Data processing for relative entropy and Petz recovery

Conventions on this page

All Hilbert spaces are finite-dimensional. I is the identity and † the Hermitian conjugate. We write A ≥ 0 for a positive semidefinite operator and A > 0 for a positive definite one. A state is an operator ρ ≥ 0 with tr ρ = 1. Its support, supp ρ, is the span of its eigenvectors with nonzero eigenvalue. Logarithms are natural, so entropies are in nats, and 0 ln 0 = 0.

The relative entropy of a state ρ with respect to a reference state σ is

D(ρ‖σ) = tr(ρ ln ρ) − tr(ρ ln σ)   (1)

if supp ρ lies in supp σ, with ln σ taken on supp σ. Otherwise D(ρ‖σ) = +∞.

A channel N is a completely positive, trace-preserving linear map. By the Kraus theorem, the channels are the maps of the form

N(X) = Σₖ Kₖ X Kₖ†,   with Σₖ Kₖ†Kₖ = I.   (2)

Input and output may have different dimensions. The adjoint map N†(Y) = Σₖ Kₖ† Y Kₖ takes output operators to input operators. From (2) and the cyclic property of the trace,

N†(I) = I,   N†(Y†) = [N†(Y)]†,   tr[X N†(Y)] = tr[N(X) Y].   (3)

A prime marks the output of the channel: ρ′ = N(ρ) and σ′ = N(σ). When D(ρ‖σ) is finite, we call

δ = D(ρ‖σ) − D(ρ′‖σ′)

the deficit of the channel for this pair of states.

Problem 1. Making the reference states invertible

Let supp ρ lie in supp σ. Show that the input space can be cut down to supp σ and the output space to supp σ′ without changing either relative entropy.

Solution. Let φ be a vector in the kernel of σ′. Then

0 = ⟨φ|σ′|φ⟩ = Σₖ ‖σ^(1/2) Kₖ† φ‖²,

so σ^(1/2) Kₖ† φ = 0 for each k. A vector ψ in supp σ can be written as σ^(1/2) χ, and therefore ⟨φ|Kₖ|ψ⟩ = 0. Thus each Kₖ maps supp σ into the orthogonal complement of the kernel of σ′, which is supp σ′.

The relation Σₖ ‖Kₖψ‖² = ‖ψ‖² still holds for ψ in supp σ, so the restricted operators define a channel from supp σ to supp σ′. Since ρ is supported in supp σ, its image ρ′ is supported in supp σ′, and D(ρ′‖σ′) is finite. The discarded subspaces contribute nothing to the traces in (1).

In Problems 2 to 8 we assume that supp ρ lies in supp σ and work on the restricted spaces. There σ > 0 and σ′ > 0, while ρ and ρ′ may have zero eigenvalues.

Problem 2. The operator Schwarz inequality

For an output operator Y, which need not be Hermitian, put A = N†(Y). Show that

G(Y) = N†(Y†Y) − A†A ≥ 0.   (4)

Solution. Define Cₖ = Y Kₖ − Kₖ A and expand:

Σₖ Cₖ†Cₖ = Σₖ Kₖ†Y†Y Kₖ − (Σₖ Kₖ†Y†Kₖ) A − A† (Σₖ Kₖ†Y Kₖ) + A† (Σₖ Kₖ†Kₖ) A.

The three sums in brackets are A†, A and I. The right side is therefore N†(Y†Y) − A†A − A†A + A†A = G(Y). Each Cₖ†Cₖ is positive semidefinite, which proves (4). Replacing Y by Y† and using (3) gives the companion inequality

G(Y†) = N†(YY†) − AA† ≥ 0.

Problem 3. Relative entropy as an integral

Write ρ = Σᵢ rᵢ Pᵢ and σ = Σⱼ sⱼ Qⱼ, where Pᵢ = |eᵢ⟩⟨eᵢ| and Qⱼ = |fⱼ⟩⟨fⱼ| project onto the vectors of two orthonormal eigenbases. Define the overlaps wᵢⱼ = |⟨eᵢ|fⱼ⟩|², the ratios xᵢⱼ = rᵢ/sⱼ and, for t > 0, the function

q(t) = Σᵢⱼ sⱼ wᵢⱼ / (xᵢⱼ + t).

Show that

D(ρ‖σ) = ∫₀^∞ t [q(t) − 1/(1 + t)] dt.   (5)

Solution. Both bases are complete, so the overlaps sum to 1 over either index. Evaluating (1) in these bases gives

D(ρ‖σ) = Σᵢⱼ wᵢⱼ rᵢ (ln rᵢ − ln sⱼ) = Σᵢⱼ sⱼ wᵢⱼ xᵢⱼ ln xᵢⱼ.

For x ≥ 0 we have the representation

x ln x = ∫₀^∞ [x/(1 + t) − 1 + t/(x + t)] dt.

At x = 0 the integrand vanishes. For x > 0 it equals x/(1 + t) − x/(x + t), with antiderivative x ln[(1 + t)/(x + t)]. This antiderivative tends to 0 as t → ∞ and equals −x ln x at t = 0, which proves the representation.

Now set x = xᵢⱼ, multiply by sⱼ wᵢⱼ and sum under the integral. Because Σᵢⱼ sⱼ wᵢⱼ xᵢⱼ = tr ρ = 1 and Σᵢⱼ sⱼ wᵢⱼ = tr σ = 1, the summed integrand is

1/(1 + t) − 1 + t q(t) = t [q(t) − 1/(1 + t)].

This is (5). The states enter the integral through q(t) alone.

Problem 4. The function q(t) as a maximum

For t > 0 and an arbitrary input operator X define

Fₜ(X) = 2 Re tr(σX) − tr(ρXX†) − t tr(σX†X).

Show that the maximum of Fₜ is q(t), and that it is reached at the single point

Xₜ = Σᵢⱼ PᵢQⱼ / (xᵢⱼ + t).   (6)

Solution. Give the operators the inner product ⟨X, Z⟩ = tr(X†Z), and define the linear map Lₜ(X) = ρX + tXσ. In this notation

Fₜ(X) = 2 Re ⟨σ, X⟩ − ⟨X, Lₜ(X)⟩.

The operators |eᵢ⟩⟨fⱼ| form an orthonormal basis, and Lₜ multiplies each of them by rᵢ + t sⱼ. These eigenvalues are positive because σ > 0. Hence Lₜ is self-adjoint and positive definite.

The product PᵢQⱼ is a multiple of |eᵢ⟩⟨fⱼ|, and (rᵢ + t sⱼ)/(xᵢⱼ + t) = sⱼ. Therefore

Lₜ(Xₜ) = Σᵢⱼ sⱼ PᵢQⱼ = σ.

Also tr(σPᵢQⱼ) = sⱼ wᵢⱼ, so ⟨σ, Xₜ⟩ = q(t). With these two facts we can complete the square:

Fₜ(X) = q(t) − ⟨X − Xₜ, Lₜ(X − Xₜ)⟩.   (7)

The subtracted term is zero at X = Xₜ and positive for every other X, which proves the claim.

Problem 5. The data-processing inequality

Show that for every channel N and every pair of states

D(N(ρ)‖N(σ)) ≤ D(ρ‖σ).   (8)

Solution. If supp ρ does not lie in supp σ, the right side is +∞ and (8) holds. Otherwise apply Problems 3 and 4 to the output pair ρ′, σ′ as well. Call its functional F′ₜ, its maximum q′(t) and its maximiser Yₜ. The prime still marks the output and is not a derivative.

Take any output operator Y and put A = N†(Y). By (3),

tr(σA) = tr(σ′Y),
tr(ρ′YY†) = tr[ρ N†(YY†)],
tr(σ′Y†Y) = tr[σ N†(Y†Y)].

The linear terms of Fₜ(A) and F′ₜ(Y) are thus equal, and the quadratic terms differ by the operators of Problem 2:

Fₜ(A) − F′ₜ(Y) = tr[ρ G(Y†)] + t tr[σ G(Y)].

Choose Y = Yₜ, so that F′ₜ(Y) = q′(t), and express Fₜ(A) through (7). With Zₜ = N†(Yₜ) − Xₜ the result is

q(t) − q′(t) = ⟨Zₜ, Lₜ(Zₜ)⟩ + tr[ρ G(Yₜ†)] + t tr[σ G(Yₜ)].   (9)

The first term is nonnegative because Lₜ is positive definite. The other two are nonnegative because the trace of a product of two positive semidefinite operators is nonnegative. Hence q(t) ≥ q′(t) for all t > 0.

Finally subtract (5) for the output pair from (5) for the input pair. The terms 1/(1 + t) cancel and leave

δ = ∫₀^∞ t [q(t) − q′(t)] dt ≥ 0.   (10)

This proves (8).

Problem 6. The Petz map

The Petz map of the channel N and the reference state σ takes output operators to input operators:

R(Y) = σ^(1/2) N†(σ′^(−1/2) Y σ′^(−1/2)) σ^(1/2).   (11)

It is built from N and σ and does not depend on ρ. Show that R is a channel and that R(σ′) = σ.

Solution. Writing out N† gives R(Y) = Σₖ Mₖ Y Mₖ† with

Mₖ = σ^(1/2) Kₖ† σ′^(−1/2).

These operators satisfy

Σₖ Mₖ†Mₖ = σ′^(−1/2) (Σₖ Kₖ σ Kₖ†) σ′^(−1/2) = σ′^(−1/2) σ′ σ′^(−1/2) = I,

so R has the form (2) and is a channel. For Y = σ′ the argument of N† in (11) is I. Since N†(I) = I, we obtain R(σ′) = σ for every N and every σ.

On the unrestricted output space, σ′^(−1/2) means the inverse square root on supp σ′. If Π projects onto that support, the map Y ↦ R(ΠYΠ) + tr[(I − Π)Y] σ is a channel on the whole output space. It agrees with R on ρ′ and σ′, because both are supported in supp σ′.

Problem 7. Equality and recovery

For supp ρ contained in supp σ, show that the following three statements are equivalent.

(a) D(ρ′‖σ′) = D(ρ‖σ).
(b) The Petz map recovers ρ, that is, R(ρ′) = ρ.
(c) There is a channel S with S(ρ′) = ρ and S(σ′) = σ.

Solution. Statement (b) implies (c): take S = R and use Problem 6.

Statement (c) implies (a): apply (8) first to S and then to N, which gives

D(ρ‖σ) = D(S(ρ′)‖S(σ′)) ≤ D(ρ′‖σ′) ≤ D(ρ‖σ).

The two ends agree, so both inequalities are equalities.

It remains to show that (a) implies (b), which takes three steps.

Step 1: the maximisers correspond. The integrand of (10) is continuous and nonnegative for t > 0. If δ = 0, it vanishes for all t > 0. Each of the three nonnegative terms in (9) is then zero. Since Lₜ is positive definite, Zₜ = 0, and so

N†(Yₜ) = Xₜ for all t > 0.

Step 2: integrate to obtain square roots. For x ≥ 0,

√x = (1/π) ∫₀^∞ t^(−1/2) [1 − t/(x + t)] dt.

At x = 0 both sides vanish. For x > 0 the substitution t = x y² turns the right side into (2√x/π) ∫₀^∞ dy/(1 + y²) = √x. Apply this to each term of (6), using Σᵢⱼ PᵢQⱼ = I:

(1/π) ∫₀^∞ t^(−1/2) (I − tXₜ) dt = Σᵢⱼ √(rᵢ/sⱼ) PᵢQⱼ = ρ^(1/2) σ^(−1/2).

The same integral with Yₜ in place of Xₜ gives the output operator B = ρ′^(1/2) σ′^(−1/2). The map N† is linear, sends I to I, and by Step 1 sends Yₜ to Xₜ. Therefore

N†(B) = ρ^(1/2) σ^(−1/2).   (12)

Step 3: compare traces. We have B†B = σ′^(−1/2) ρ′ σ′^(−1/2), so definition (11) reads

R(ρ′) = σ^(1/2) N†(B†B) σ^(1/2).

On the other hand, (12) gives

ρ = σ^(1/2) [N†(B)]† N†(B) σ^(1/2).

Subtracting and using (4),

R(ρ′) − ρ = σ^(1/2) G(B) σ^(1/2) ≥ 0.

Both R(ρ′) and ρ have trace 1. Their difference is a positive semidefinite operator of trace zero, so it is zero. This proves (b).

The equivalence of (a) and (c) has a consequence that we use below: when δ > 0, no channel at all restores both ρ and σ.

Problem 8. Discarding and measuring

(a) Show that D(ρ‖σ) ≥ 0, with equality if and only if ρ = σ.

(b) A generalised measurement has effects Eₘ ≥ 0 with Σₘ Eₘ = I, and outcome probabilities Pr(m|ρ) = tr(Eₘρ). Show that

Σₘ Pr(m|ρ) ln[Pr(m|ρ)/Pr(m|σ)] ≤ D(ρ‖σ),   (13)

and that a measurement reaching equality exists if and only if ρ and σ commute. Outcomes with Pr(m|σ) = 0 also have Pr(m|ρ) = 0 and are left out.

Solution. (a) Take the channel N(X) = tr X, with Kraus operators ⟨fⱼ| and a one-dimensional output. Then ρ′ = σ′ = 1 and D(ρ′‖σ′) = 0, so (8) gives D(ρ‖σ) ≥ 0. Here R(ρ′) = R(σ′) = σ. By Problem 7, equality holds if and only if ρ = σ.

(b) Record the outcome in orthonormal states |m⟩:

N(X) = Σₘ tr(EₘX) |m⟩⟨m|.

This is a channel, with Kraus operators |m⟩⟨fⱼ| Eₘ^(1/2). Both outputs are diagonal, and their relative entropy is the left side of (13). Thus (13) is a case of (8).

Suppose that equality holds. The operator B of Problem 7 is now diagonal with real entries, so it is Hermitian, and by (3) so is N†(B). Equation (12) then requires

ρ^(1/2) σ^(−1/2) = σ^(−1/2) ρ^(1/2).

Squares and inverses of commuting operators commute, so ρ commutes with σ. Conversely, if ρ and σ commute, measure in a common eigenbasis. The outcome probabilities are then the eigenvalues, and the left side of (13) equals (1).

Problem 9. A dual-rail photon with equal loss in both rails

A dual-rail qubit is one photon shared between two optical modes, the rails. Let |1⟩ and |2⟩ denote the photon in rail 1 and in rail 2, and let |v⟩ denote the vacuum of both rails. We model the loss in rail n by a beam splitter of intensity transmission ηₙ, with 0 < ηₙ ≤ 1 and loss probability λₙ = 1 − ηₙ. Its second input is in the vacuum, its amplitudes for the photon are taken real and positive, and its reflected mode is discarded. Each rail has its own reflected mode.

Find the channel. Then, for η₁ = η₂ = η < 1 and any qubit states ρ and σ > 0, find D(ρ′‖σ′) and the Petz map.

Solution. Let |ε₀⟩ be the vacuum of the reflected modes and |εₙ⟩ the state with one photon in the reflected mode of rail n. The beam splitters act as

|n⟩|ε₀⟩ → √ηₙ |n⟩|ε₀⟩ + √λₙ |v⟩|εₙ⟩.

Tracing over the three orthonormal states |ε₀⟩, |ε₁⟩, |ε₂⟩ gives the Kraus operators

K₀ = √η₁ |1⟩⟨1| + √η₂ |2⟩⟨2|,
K₁ = √λ₁ |v⟩⟨1|,
K₂ = √λ₂ |v⟩⟨2|.   (14)

They satisfy (2), with a two-dimensional input and a three-dimensional output. For equal transmissions,

ρ′ = ηρ + (1 − η) |v⟩⟨v|,

and likewise for σ′. Both outputs consist of a one-photon block and a vacuum block. Each of the two traces in (1) becomes η times its input value plus η ln η + (1 − η) ln(1 − η). The added terms cancel in the difference, so

D(ρ′‖σ′) = η D(ρ‖σ),   δ = (1 − η) D(ρ‖σ).   (15)

Write [Y] for the 2 × 2 one-photon block of an output operator Y. The adjoint channel is

N†(Y) = η [Y] + (1 − η) ⟨v|Y|v⟩ I.

The operator σ′^(−1/2) acts as η^(−1/2) σ^(−1/2) on the one-photon block and as (1 − η)^(−1/2) on the vacuum. In (11) the factors η and 1 − η therefore cancel, and

R(Y) = [Y] + ⟨v|Y|v⟩ σ.

This map keeps a surviving photon unchanged and replaces the vacuum by a fresh photon in the state σ. Applied to the output, it gives

R(ρ′) = ηρ + (1 − η)σ,   R(ρ′) − ρ = (1 − η)(σ − ρ).

The recovery error vanishes if and only if ρ = σ. By (15) and Problem 8(a), the deficit vanishes under the same condition, as Problem 7 requires.

Problem 10. Unequal loss

Now allow different transmissions, with at least one of them below 1. In the basis |1⟩, |2⟩ let σ = diag(s, 1 − s) with 0 < s < 1. Let ρ have the populations p and 1 − p and the coherence c = ⟨1|ρ|2⟩, where |c|² ≤ p(1 − p). Find the Petz map and all states ρ for which δ = 0.

Solution. By (14) the probability of losing the photon is

ℓ(ρ) = λ₁p + λ₂(1 − p),

and ℓ(σ) = λ₁s + λ₂(1 − s) is positive. The output ρ′ has the vacuum population ℓ(ρ), no coherence between vacuum and photon, and a one-photon block with entries

u₁ = ⟨1|ρ′|1⟩ = η₁p,
u₂ = ⟨2|ρ′|2⟩ = η₂(1 − p),
z = ⟨1|ρ′|2⟩ = √(η₁η₂) c.

In the basis |1⟩, |2⟩, |v⟩ the reference output is σ′ = diag(η₁s, η₂(1 − s), ℓ(σ)), which is positive definite. The Kraus operators of Problem 6 are

M₀ = |1⟩⟨1| + |2⟩⟨2|,
M₁ = √(λ₁s/ℓ(σ)) |1⟩⟨v|,
M₂ = √(λ₂(1 − s)/ℓ(σ)) |2⟩⟨v|.

Hence

R(Y) = [Y] + ⟨v|Y|v⟩ τ(σ),   with τ(σ) = diag(λ₁s, λ₂(1 − s)) / ℓ(σ).   (16)

By Bayes' rule, the entries of τ(σ) are the probabilities that the photon was in rail 1 or in rail 2, given that σ was sent and the photon was lost.

The recovered state has the coherence √(η₁η₂) c and the rail-1 population η₁p + λ₁s ℓ(ρ)/ℓ(σ). Subtract the entries of ρ and use s ℓ(ρ) − p ℓ(σ) = λ₂(s − p):

⟨1|R(ρ′) − ρ|1⟩ = λ₁λ₂ (s − p)/ℓ(σ),
⟨1|R(ρ′) − ρ|2⟩ = −[1 − √(η₁η₂)] c.   (17)

The difference R(ρ′) − ρ is Hermitian and traceless, so these two entries determine it. Since η₁η₂ < 1, Problem 7 gives the following criterion:

δ = 0 if and only if c = 0 and λ₁λ₂ (s − p) = 0.   (18)

If both rails are lossy, (18) leaves ρ = σ as the one solution. If one rail is lossless, every diagonal ρ is recovered. A state with c ≠ 0 has δ > 0 in either case, so no channel undoes the loss for all dual-rail states.

For c = 0 we can also read (18) off the deficit itself. All the states are diagonal, the transmissions cancel inside the logarithms, and (1) gives

δ = λ₁p ln(p/s) + λ₂(1 − p) ln[(1 − p)/(1 − s)] − ℓ(ρ) ln[ℓ(ρ)/ℓ(σ)].

For ℓ(ρ) > 0, define τ(ρ) as in (16) with p in place of s. The three terms then combine to

δ = ℓ(ρ) D(τ(ρ)‖τ(σ)).   (19)

The deficit is the loss probability times the relative entropy of the two distributions for the rail from which the photon was lost. With one lossless rail, both distributions are concentrated on the other rail, and (19) is zero.

Problem 11. The dual-rail link in numbers

Take s = 0.4 and p = 0.8, with either c = 0.3 or c = 0. The transmissions are assumed parameters of the model. Consider a balanced link with η₁ = η₂ = 0.7, an unbalanced link with η₁ = 0.9 and η₂ = 0.5, and a link with one lossless rail, η₁ = 1 and η₂ = 0.5.

Compute the relative entropies, the deficit and the recovery error, measured by the trace distance T = (1/2) tr|R(ρ′) − ρ|. For the unbalanced link with c = 0.3, also find the relative entropy that is left after counting the photons in each output rail with ideal detectors.

Solution. The one-photon block of ρ′ has the eigenvalues

μ₊, μ₋ = (u₁ + u₂)/2 ± √((u₁ − u₂)²/4 + |z|²).

Since σ′ is diagonal, (1) becomes

D(ρ′‖σ′) = μ₊ ln μ₊ + μ₋ ln μ₋ − u₁ ln(η₁s) − u₂ ln[η₂(1 − s)] + ℓ(ρ) ln[ℓ(ρ)/ℓ(σ)].

The input value D(ρ‖σ) follows from the same expression with η₁ = η₂ = 1 and the last term omitted. The traceless Hermitian 2 × 2 matrix (17) has the eigenvalues +T and −T, with

T² = [λ₁λ₂ (s − p)/ℓ(σ)]² + [1 − √(η₁η₂)]² |c|².

These formulas give the following values, with D = D(ρ‖σ), D′ = D(ρ′‖σ′) and δ in nats.

Case   η₁    η₂    c     D        D′       δ        T
1      0.7   0.7   0.3   0.5670   0.3969   0.1701   0.1500
2      0.9   0.5   0.3   0.5670   0.4178   0.1492   0.1149
3      0.9   0.5   0     0.3348   0.2747   0.0601   0.0588
4      1     0.5   0.3   0.5670   0.4829   0.0841   0.0879
5      1     0.5   0     0.3348   0.3348   0        0

In case 1 the ratio D′/D equals the transmission, as (15) states.

In case 2 the photon is lost with probability 0.180 if ρ is sent and 0.340 if σ is sent. On finding the vacuum, the Petz map puts a photon into rail 1 with probability 0.118. The recovered state has the rail-1 population 0.741 in place of 0.8, and the coherence 0.201 in place of 0.3.

Counting photons behind this link has three outcomes, with probabilities u₁, u₂ and ℓ(ρ). They do not depend on c, so the relative entropy of the counts equals D′ of case 3. Along the chain from input to output to counts, the relative entropy falls from 0.5670 to 0.4178 to 0.2747 nats. The commutator of the outputs has the entry

⟨1|ρ′σ′ − σ′ρ′|2⟩ = z [η₂(1 − s) − η₁s],

which is nonzero in case 2. By Problem 8(b), every measurement on this output yields less than D′.

Cases 4 and 5 have the same channel and the same populations. With rail 1 lossless, τ(σ) = |2⟩⟨2|, so the Petz map returns a lost photon to rail 2 and restores both populations. In case 4 the coherence stays reduced by the factor √η₂ = 0.707, and the deficit is 0.0841 nats. As in cases 1 to 3, the deficit is positive and no channel restores both ρ and σ. In case 5 the state ρ loses its photon with probability 0.100, yet the relative entropy remains 0.3348 nats, and the Petz map returns both ρ and σ.

The transmission η₁ is varied in the figure, which shows the deficit δ and the recovery error T at fixed η₂ = 0.5, s = 0.4 and p = 0.8, for c = 0.3 and for c = 0. For c = 0 both are positive while rail 1 is lossy and reach zero together at η₁ = 1 (case 5), as Problem 7 requires. With the coherence, both stay positive even there (case 4).

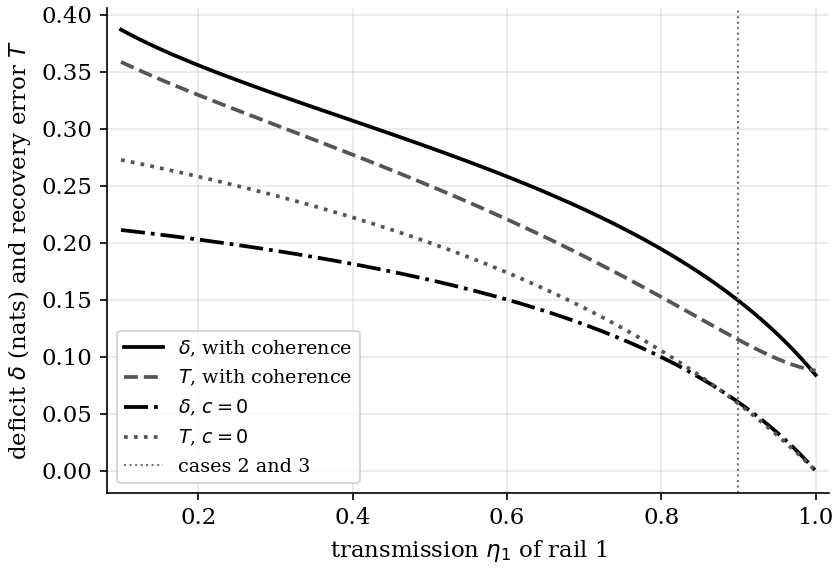

